\section*{Conventions and statement}

\paragraph{On the Hamiltonian.}
Atomic units are used, and $x$ collects position and spin. The electrons feel a Hermitian, time-independent one-particle operator $h$ and a real, instantaneous pair interaction $v(x_1,x_2)=v(x_2,x_1)$. In an orthonormal set of spin orbitals $\varphi_p$, with $\{c_p,c_q^\dagger\}=\delta_{pq}$ and $\{c_p,c_q\}=0$,
\begin{equation}
H=\sum_{pq}h_{pq}c_p^\dagger c_q+\frac12\sum_{pqrs}v_{pq,rs}\,c_p^\dagger c_q^\dagger c_s c_r ,
\label{H}
\end{equation}
\begin{equation}
v_{pq,rs}=\int dx_1dx_2\,\varphi_p^*(x_1)\varphi_q^*(x_2)\,v(x_1,x_2)\,\varphi_r(x_1)\varphi_s(x_2).
\end{equation}
It follows that $v_{pq,rs}=v_{qp,sr}=v_{rs,pq}^*$.

\paragraph{On the order of the arguments.}
Brackets denote the expectation value in a normalized $N$-electron state $\Psi$, and $c_p(t)=e^{iHt}c_pe^{-iHt}$. The symbol $\mathcal T$ puts later times to the left and supplies the sign of the permutation. Define
\begin{equation}
\begin{aligned}
G_{ab}(t,t')&=-i\langle\mathcal T\,c_a(t)c_b^\dagger(t')\rangle,\\
G^{(2)}_{rs;bq}(t_1,t_2;t_1',t_2')&=(-i)^2\langle\mathcal T\,c_r(t_1)c_s(t_2)c_q^\dagger(t_2')c_b^\dagger(t_1')\rangle .
\end{aligned}
\label{def}
\end{equation}
The creators in $G^{(2)}$ stand in the reverse order of their labels. Exchanging them would reverse the sign of every coupling term below.

\paragraph{On what is to be shown.}
The equation of motion and its adjoint are
\begin{equation}
i\partial_tG_{ab}-\sum_ph_{ap}G_{pb}=\delta_{ab}\delta(t-t')-i\sum_{qrs}v_{aq,rs}\,G^{(2)}_{rs;bq}(t,t;t',t^+),
\label{eom}
\end{equation}
\begin{equation}
-i\partial_{t'}G_{ab}-\sum_pG_{ap}h_{pb}=\delta_{ab}\delta(t-t')-i\sum_{pqs}G^{(2)}_{as;pq}(t,t'^-;t',t')\,v_{pq,bs}.
\label{adj}
\end{equation}
Here $t^\pm=t\pm\eta$, and $\eta\to0$ from above at fixed $t\ne t'$. Both are equations between distributions in time.

\paragraph{On passing to coordinates.}
Write $1=(x_1,t_1)$ and $v(1,2)=v(x_1,x_2)\delta(t_1-t_2)$. Replacing the $c_p$ in \eqref{def} by the field $\psi(x)=\sum_p\varphi_p(x)c_p$ defines $G(1,1')$ and $G_2(1,2;1',2')$. Multiply \eqref{eom} and \eqref{adj} by $\varphi_a(x_1)\varphi_b^*(x_1')$ and sum over $a$ and $b$. In a complete basis $\sum_a\varphi_a(x)\varphi_a^*(x')=\delta(x-x')$, which gives
\begin{equation}
\begin{aligned}
{}[i\partial_{t_1}-h(1)]\,G(1,1')&=\delta(1,1')-i\int d2\,v(1,2)\,G_2(1,2;1',2^+),\\
-i\partial_{t_1'}G(1,1')-(Gh)(1,1')&=\delta(1,1')-i\int d2\,v(1',2)\,G_2(1,2^-;1',2).
\end{aligned}
\label{coord}
\end{equation}
The product $Gh$ applies $h$ from the right to the second coordinate. In a finite basis the orbital sum is the kernel of a projector. That kernel then replaces the spatial delta function, and the projector also acts on the terms containing $h$ and $v$.

\section*{First route: the Heisenberg equation}

\paragraph{On the missing factor of one half.}
The Heisenberg equation is $i\partial_tc_a=[c_a,H]$. The anticommutation relations give
\begin{equation}
[c_a,c_p^\dagger c_q]=\delta_{ap}c_q,\qquad
[c_a,c_p^\dagger c_q^\dagger c_sc_r]=(\delta_{ap}c_q^\dagger-\delta_{aq}c_p^\dagger)\,c_sc_r .
\end{equation}
The interaction therefore contributes two sums. In the second, use $v_{pa,rs}=v_{ap,sr}$, rename $p$ as $q$, and interchange the names $r$ and $s$. Restoring the order of the two annihilators cancels its minus sign. The two sums are then equal, and
\begin{equation}
[c_a,H]=\sum_ph_{ap}c_p+J_a,\qquad J_a=\sum_{qrs}v_{aq,rs}\,c_q^\dagger c_sc_r .
\label{comm}
\end{equation}

\paragraph{On the origin of the delta function.}
Written with step functions,
\begin{equation}
G_{ab}=-i\theta(t-t')\langle c_a(t)c_b^\dagger(t')\rangle+i\theta(t'-t)\langle c_b^\dagger(t')c_a(t)\rangle .
\label{steps}
\end{equation}
The two steps have opposite derivatives, and the two terms have opposite signs. Their contributions to $i\partial_tG_{ab}$ thus add up to $\delta(t-t')\langle c_ac_b^\dagger+c_b^\dagger c_a\rangle$. The delta function sets the times equal, so the anticommutator is $\delta_{ab}$, whatever the state and the interaction. Differentiating the operator $c_a(t)$ with \eqref{comm} supplies the rest:
\begin{equation}
i\partial_tG_{ab}-\sum_ph_{ap}G_{pb}=\delta_{ab}\delta(t-t')+F_{ab},\qquad
F_{ab}=-i\langle\mathcal T\,J_a(t)c_b^\dagger(t')\rangle .
\label{F}
\end{equation}
Under $\mathcal T$ the product $J_a$ moves as one fermion operator. Since $F_{ab}$ contains no delta function, integration across $t=t'$ shows that $G_{ab}$ jumps by $-i\delta_{ab}$.

\paragraph{On the sign and the superscript plus.}
The three operators in $J_a$ share one time, so $\mathcal T$ cannot order them individually. Giving the creator the time $t^+$ keeps it on the left, where \eqref{comm} has it. The annihilators need no splitting, because they anticommute at equal times. Now move the creator past both annihilators, which costs no sign, and exchange the annihilators, which costs one:
\begin{equation}
\begin{aligned}
\langle\mathcal T\,c_q^\dagger(t^+)c_s(t)c_r(t)c_b^\dagger(t')\rangle
&=-\langle\mathcal T\,c_r(t)c_s(t)c_q^\dagger(t^+)c_b^\dagger(t')\rangle\\
&=G^{(2)}_{rs;bq}(t,t;t',t^+).
\end{aligned}
\end{equation}
The minus sign is the $(-i)^2$ of \eqref{def}. Inserting this into \eqref{F} proves \eqref{eom}.

\paragraph{On taking the other limit.}
The choice $t^-$ would put the creator on the right. From $c_sc_rc_q^\dagger=c_q^\dagger c_sc_r+\delta_{qr}c_s-\delta_{qs}c_r$ one finds, in a finite basis,
\begin{equation}
\sum_{qrs}v_{aq,rs}\,c_sc_rc_q^\dagger=J_a-\sum_ru_{ar}c_r,\qquad
u_{ar}=\sum_q(v_{aq,rq}-v_{aq,qr}).
\label{u}
\end{equation}
The wrong limit thus adds $-uG$ to the coupling term. The matrix $u$ is the direct minus exchange potential of a completely filled basis, and it does not shrink with $\eta$.

\paragraph{On the adjoint.}
The Hermitian conjugate of \eqref{comm} is
\begin{equation}
-i\partial_{t'}c_b^\dagger=[H,c_b^\dagger]=\sum_pc_p^\dagger h_{pb}+\sum_{pqs}v_{pq,bs}\,c_p^\dagger c_q^\dagger c_s .
\end{equation}
Applying $-i\partial_{t'}$ to the steps in \eqref{steps} gives the same delta term as before, since both the prefactor and the derivatives change sign. The lone annihilator must now stay on the right, so it receives the time $t'^-$. Moving it past both creators and exchanging these gives
\begin{equation}
\langle\mathcal T\,c_a(t)c_p^\dagger(t')c_q^\dagger(t')c_s(t'^-)\rangle=G^{(2)}_{as;pq}(t,t'^-;t',t'),
\end{equation}
which proves \eqref{adj}.

\section*{Second route: a Grassmann integral on a time grid}

\paragraph{On the rules of integration.}
Let the basis be finite. Attach to each spin orbital two Grassmann variables $\xi_p$ and $\bar\xi_p$, which anticommute with one another and with all $c_p$ and $c_p^\dagger$. Fermion coherent states obey $c_p|\xi\rangle=\xi_p|\xi\rangle$ and $\langle\bar\xi|c_p^\dagger=\langle\bar\xi|\bar\xi_p$. Their completeness relation and matrix elements are
\begin{equation}
1=\int d\bar\xi\,d\xi\;e^{-\bar\xi\cdot\xi}|\xi\rangle\langle\bar\xi|,\qquad
\langle\bar\xi|:\!f(c^\dagger,c)\!:|\xi'\rangle=e^{\bar\xi\cdot\xi'}f(\bar\xi,\xi').
\label{coh}
\end{equation}
The dot sums over orbitals. The colons denote normal order: creators are moved to the left with the sign of the permutation. Integration is defined by $\int d\xi\,1=0$ and $\int d\xi\,\xi=1$. A derivative with respect to a Grassmann variable no longer contains that variable, so its integral vanishes.

\paragraph{On building the weight.}
Put the time origin, at which $\Psi$ is specified, before all time arguments. Cover these with slices at the times $n\Delta$, $n=0,\dots,L$. One step is represented by $U={:\!e^{-i\Delta H}\!:}$. Because \eqref{H} is normal ordered, $U=1-i\Delta H+O(\Delta^2)$, and $U^k\to e^{-iHt}$ as $\Delta\to0$ at fixed $k\Delta=t$. Hence $Z=\langle\Psi|e^{iHL\Delta}U^L|\Psi\rangle$ tends to one. Inserting \eqref{coh} at every slice turns $Z$ into an integral, whose weight defines the average
\begin{equation}
\langle Q\rangle_\Delta=\frac1Z\int\prod_{n=0}^Ld\bar\xi_n\,d\xi_n\;B\,e^{A}\,Q,\qquad
B=\langle\Psi|e^{iHL\Delta}|\xi_L\rangle\langle\bar\xi_0|\Psi\rangle,
\end{equation}
\begin{equation}
A=-\sum_{n=0}^L\bar\xi_n\cdot\xi_n+\sum_{n=1}^L\left[\bar\xi_n\cdot\xi_{n-1}-i\Delta\,H(\bar\xi_n,\xi_{n-1})\right].
\label{A}
\end{equation}
Both $A$ and $B$ are even in the Grassmann variables and commute with them. The state appears in $B$, which contains no variable of an interior slice.

\paragraph{On why the averages are time ordered.}
A factor $\xi_{p,n}$ results from placing $c_p$ directly to the left of the completeness relation at slice $n$. A factor $\bar\xi_{p,n}$ results from placing $c_p^\dagger$ directly to its right. To read an even product of variables as operators, one must first sort it by slices, and this produces the sign prescribed by $\mathcal T$. Therefore
\begin{equation}
\begin{aligned}
G_{ab}(n,m)&=-i\langle\xi_{a,n}\bar\xi_{b,m}\rangle_\Delta,\\
G^{(2)}_{rs;bq}(n_1,n_2;m_1,m_2)&=(-i)^2\langle\xi_{r,n_1}\xi_{s,n_2}\bar\xi_{q,m_2}\bar\xi_{b,m_1}\rangle_\Delta
\end{aligned}
\label{grid}
\end{equation}
tend to the functions \eqref{def}. Within one slice the annihilator stands on the left. A creator thus counts as later than an annihilator when it is at least one slice ahead.

\paragraph{On the identity behind the equation.}
Take interior slices, $0<n,m<L$, and integrate the left derivative of $\bar\xi_{b,m}Be^A$ with respect to $\bar\xi_{a,n}$. The integral is zero. In the product rule, passing the derivative through $\bar\xi_{b,m}$ gives a minus sign. Moving $\bar\xi_{b,m}$ to the right of the odd quantity $\partial A/\partial\bar\xi_{a,n}$ removes it again:
\begin{equation}
0=\delta_{ab}\delta_{nm}+\left\langle\frac{\partial A}{\partial\bar\xi_{a,n}}\,\bar\xi_{b,m}\right\rangle_\Delta .
\label{SD}
\end{equation}
From \eqref{A},
\begin{equation}
\frac{\partial A}{\partial\bar\xi_{a,n}}=-\xi_{a,n}+\xi_{a,n-1}-i\Delta\Big[\sum_ph_{ap}\xi_{p,n-1}+\sum_{qrs}v_{aq,rs}\,\bar\xi_{q,n}\xi_{s,n-1}\xi_{r,n-1}\Big].
\end{equation}
In the quartic term the derivative acts on either barred variable. The two contributions are equal by $v_{pq,rs}=v_{qp,sr}$ and the anticommutation of the unbarred variables, which cancels the factor $1/2$.

\paragraph{On reading off the result.}
Insert this derivative into \eqref{SD} and use $\bar\xi_q\xi_s\xi_r\bar\xi_b=-\xi_r\xi_s\bar\xi_q\bar\xi_b$. With \eqref{grid}, division by $\Delta$ gives
\begin{equation}
\begin{aligned}
&i\,\frac{G_{ab}(n,m)-G_{ab}(n-1,m)}{\Delta}-\sum_ph_{ap}G_{pb}(n-1,m)\\
&\qquad=\frac{\delta_{ab}\delta_{nm}}{\Delta}-i\sum_{qrs}v_{aq,rs}\,G^{(2)}_{rs;bq}(n-1,n-1;m,n).
\end{aligned}
\label{disc}
\end{equation}
Multiply by $\Delta$ times a smooth test function of $t=n\Delta$ that vanishes near the ends, and sum over $n$. As $\Delta\to0$, summation by parts turns the difference quotient into the distributional derivative, and $\delta_{nm}/\Delta$ becomes $\delta(t-t')$. The creator $q$ is one slice ahead of both annihilators, so its time becomes $t^+$. This is \eqref{eom}.

\paragraph{On the adjoint.}
The right derivative of $Be^A\xi_{a,n}$ with respect to $\xi_{b,m}$ also integrates to zero. This gives $0=\delta_{ab}\delta_{nm}+\langle\xi_{a,n}A'_{b,m}\rangle_\Delta$, where the right derivative of $A$ is
\begin{equation}
A'_{b,m}=\bar\xi_{b,m+1}-\bar\xi_{b,m}-i\Delta\Big[\sum_p\bar\xi_{p,m+1}h_{pb}+\sum_{pqs}v_{pq,bs}\,\bar\xi_{p,m+1}\bar\xi_{q,m+1}\xi_{s,m}\Big].
\end{equation}
Using $\xi_a\bar\xi_p\bar\xi_q\xi_s=-\xi_a\xi_s\bar\xi_q\bar\xi_p$, one obtains
\begin{equation}
\begin{aligned}
&-i\,\frac{G_{ab}(n,m+1)-G_{ab}(n,m)}{\Delta}-\sum_pG_{ap}(n,m+1)h_{pb}\\
&\qquad=\frac{\delta_{ab}\delta_{nm}}{\Delta}-i\sum_{pqs}G^{(2)}_{as;pq}(n,m;m+1,m+1)\,v_{pq,bs}.
\end{aligned}
\end{equation}
The annihilator $s$ is one slice behind both creators, so the limit is \eqref{adj}.

\section*{The terms for H$^-$ in two orbitals}

\paragraph{On the model.}
Take a fixed nucleus, $h=-\tfrac12\nabla^2-1/r$ and $v=1/r_{12}$. The basis is spanned by $\chi_j=(\zeta_j^3/\pi)^{1/2}e^{-\zeta_jr}$, with assumed exponents $\zeta_0=1$ and $\zeta_1=0.3$. All numbers below belong to this model, and $j,k,l,m$ now label spatial orbitals. Let $(jk|lm)$ be the Coulomb integral between the orbital products $jk$ and $lm$. With $\sigma=\zeta_j+\zeta_k$ and $\sigma'=\zeta_l+\zeta_m$, radial integration gives the overlaps and matrix elements
\begin{equation}
\begin{gathered}
S_{jk}=\frac{8(\zeta_j\zeta_k)^{3/2}}{\sigma^3},\qquad h^\chi_{jk}=\tfrac12S_{jk}(\zeta_j\zeta_k-\sigma),\\
(jk|lm)^\chi=S_{jk}S_{lm}\,\frac{\sigma\sigma'(\sigma^2+3\sigma\sigma'+\sigma'^2)}{2(\sigma+\sigma')^3}.
\end{gathered}
\end{equation}
Pass to the orthonormal pair $\phi_0=\chi_0$ and $\phi_1=(\chi_1-S_{01}\chi_0)/(1-S_{01}^2)^{1/2}$. Since $\phi_0$ is the hydrogen ground state, $h$ is diagonal, with $\epsilon_0=-1/2$ and $\epsilon_1=-0.1184$ hartree. The transformed integrals, in hartree, are
\begin{equation}
\begin{aligned}
(00|00)&=0.6250, & (00|01)&=-0.1023, & (00|11)&=0.2275,\\
(01|01)&=0.0308, & (01|11)&=-0.0147, & (11|11)&=0.1524.
\end{aligned}
\end{equation}

\paragraph{On the state.}
For a singlet $\Psi=\sum_{jk}C_{jk}c_{j\uparrow}^\dagger c_{k\downarrow}^\dagger|\mathrm{vac}\rangle$, with $C$ real, symmetric and normalized, the Schr\"odinger equation reads
\begin{equation}
(E-\epsilon_j-\epsilon_k)\,C_{jk}=D_{jk},\qquad D_{jk}=\sum_{lm}(jl|km)\,C_{lm}.
\label{CI}
\end{equation}
Its lowest solution has $E=-0.5125$ hartree, with $C_{00}=0.7267$, $C_{01}=0.4856$ and $C_{11}=-0.0189$. It lies 0.341 eV below $\epsilon_0$, so the model ion is bound.

\paragraph{On the content of the equation for $t<t'$.}
Removing the spin-up electron leaves a spin-down electron in an orbital $k$. The amplitude for this is $C_{jk}$ when $c_{j\uparrow}$ acts on $\Psi$, and $D_{jk}$ when $J_{j\uparrow}$ acts. With $\tau=t-t'<0$ and $\omega_k=E-\epsilon_k$, the spin-up blocks are
\begin{equation}
G_{jl}=i\sum_kC_{jk}C_{lk}\,e^{-i\omega_k\tau},\qquad
F_{jl}=i\sum_kD_{jk}C_{lk}\,e^{-i\omega_k\tau}.
\end{equation}
The frequencies $\omega_0=-0.0125$ and $\omega_1=-0.3942$ hartree differ, and neither column of $C$ vanishes. Equation \eqref{F} therefore requires $(\omega_k-\epsilon_j)C_{jk}=D_{jk}$, which is \eqref{CI}. The removal part of the equation of motion is thus the two-electron Schr\"odinger equation.

\paragraph{On the equal-time limits.}
With the density matrix $\gamma_{jl}=\sum_kC_{jk}C_{lk}$, the function $G_{jl}$ approaches $i\gamma_{jl}$ from $\tau<0$ and $-i(\delta_{jl}-\gamma_{jl})$ from $\tau>0$. For orbital $0$, one-electron intermediate states supply 0.764 of the unit weight of the delta function. Three-electron states supply the remaining 0.236. Replacing $t^+$ by $t^-$ would add the spurious potential $-u$ of \eqref{u}, where $u_{00}=(00|00)+2(00|11)-(01|01)$ amounts to 28.6 eV.

\paragraph{On the information carried by $G^{(2)}$.}
By \eqref{H} and \eqref{comm}, the interaction energy is
\begin{equation}
W=\frac12\sum_a\langle c_a^\dagger J_a\rangle=-\frac i2\sum_aF_{aa}(t,t^+)=\sum_{jk}C_{jk}D_{jk},
\end{equation}
which equals 0.3072 hartree. Replacing $G^{(2)}_{rs;bq}$ by $G_{rb}G_{sq}-G_{rq}G_{sb}$, with the same $G$, would give
\begin{equation}
W_{\mathrm{prod}}=\sum_{jklm}(jk|lm)\,(2\gamma_{jk}\gamma_{lm}-\gamma_{jm}\gamma_{lk}),
\end{equation}
which equals 0.3821 hartree. The two values differ, so in this state $G^{(2)}$ is not the antisymmetrized product of two one-particle functions.

The curve of $W_{\mathrm{prod}}$ stays above that of $W$ over the plotted range of the exponent $\zeta_1$, and the gap is large when the second orbital is diffuse. Both are evaluated in the lowest singlet of the model, found anew for each $\zeta_1$ with $\zeta_0=1$ held fixed. At the marked value $\zeta_1=0.3$, the product form overestimates the interaction energy by 0.075 hartree.

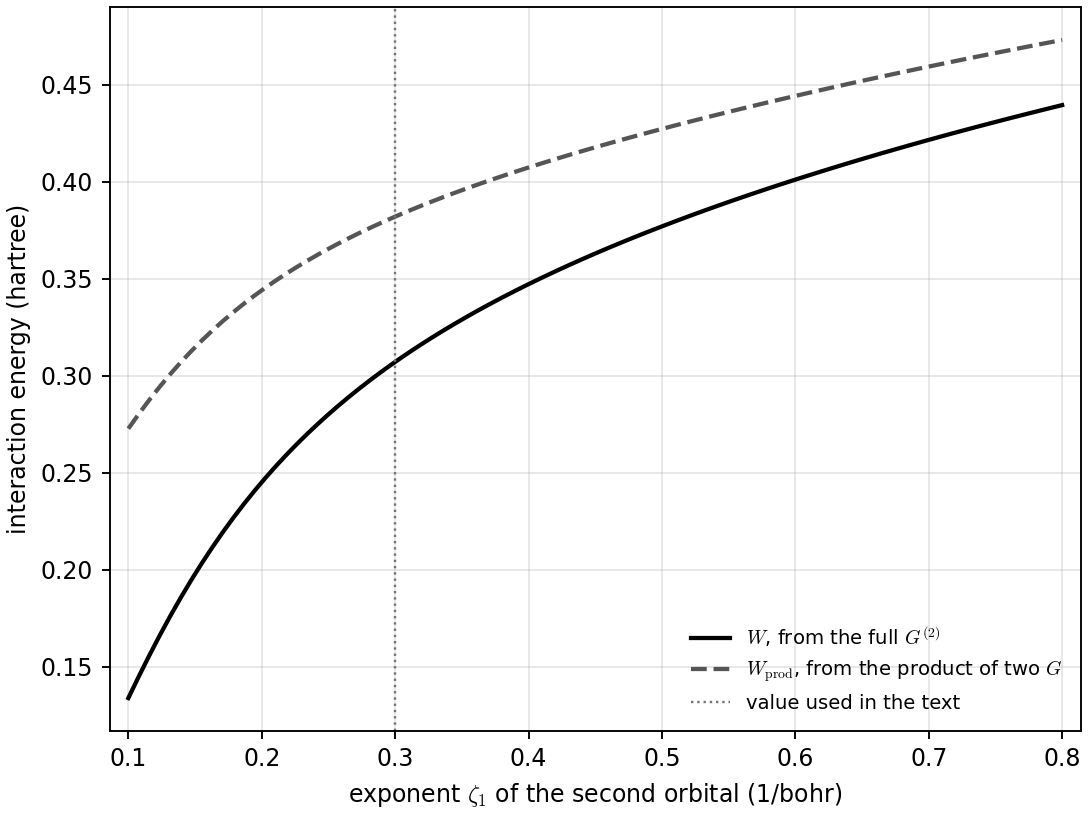

\section*{What each route assumes}

\paragraph{Both routes.}
Both use the fermion anticommutation relations in an orthonormal basis, and the Hamiltonian \eqref{H} with a symmetric, instantaneous pair interaction. The quartic form of the interaction is the reason that four operators appear in the coupling term. Its instantaneous character is the reason that three of them share a time. Neither route expands in $v$ or requires $\Psi$ to be an eigenstate. The equations therefore hold for a general $N$-electron state and, by linearity, for mixtures. They do not select a state, which must be supplied through initial values.

\paragraph{The Heisenberg route.}
This route assumes that the two correlation functions in \eqref{steps} are differentiable, and that the derivative may be taken inside the expectation value. In a finite basis they are finite sums of exponentials, so both conditions hold. In an infinite basis these conditions, and the convergence of the orbital sums, are premises on $\Psi$, $h$ and $v$. The delta function comes from the step functions. The shifts $t^+$ and $t'^-$ are introduced to preserve the operator order found in the commutators.

\paragraph{The Grassmann route.}
This route assumes a finite basis, a normal-ordered Hamiltonian and time arguments inside the grid. Finiteness makes each integral an algebraic operation and ensures the convergence of $U^k$. No commutator with $H$ is evaluated and no step function is differentiated. The delta function comes from the derivative of the inserted variable in \eqref{SD}, and the time shifts come from the slice offset in $H(\bar\xi_n,\xi_{n-1})$. Reaching \eqref{coord} requires the limit $\Delta\to0$ first, followed by the limit of a complete basis, whose convergence is a further premise. The H$^-$ model has four spin orbitals, so it meets the premises of both routes for \eqref{eom} and \eqref{adj}.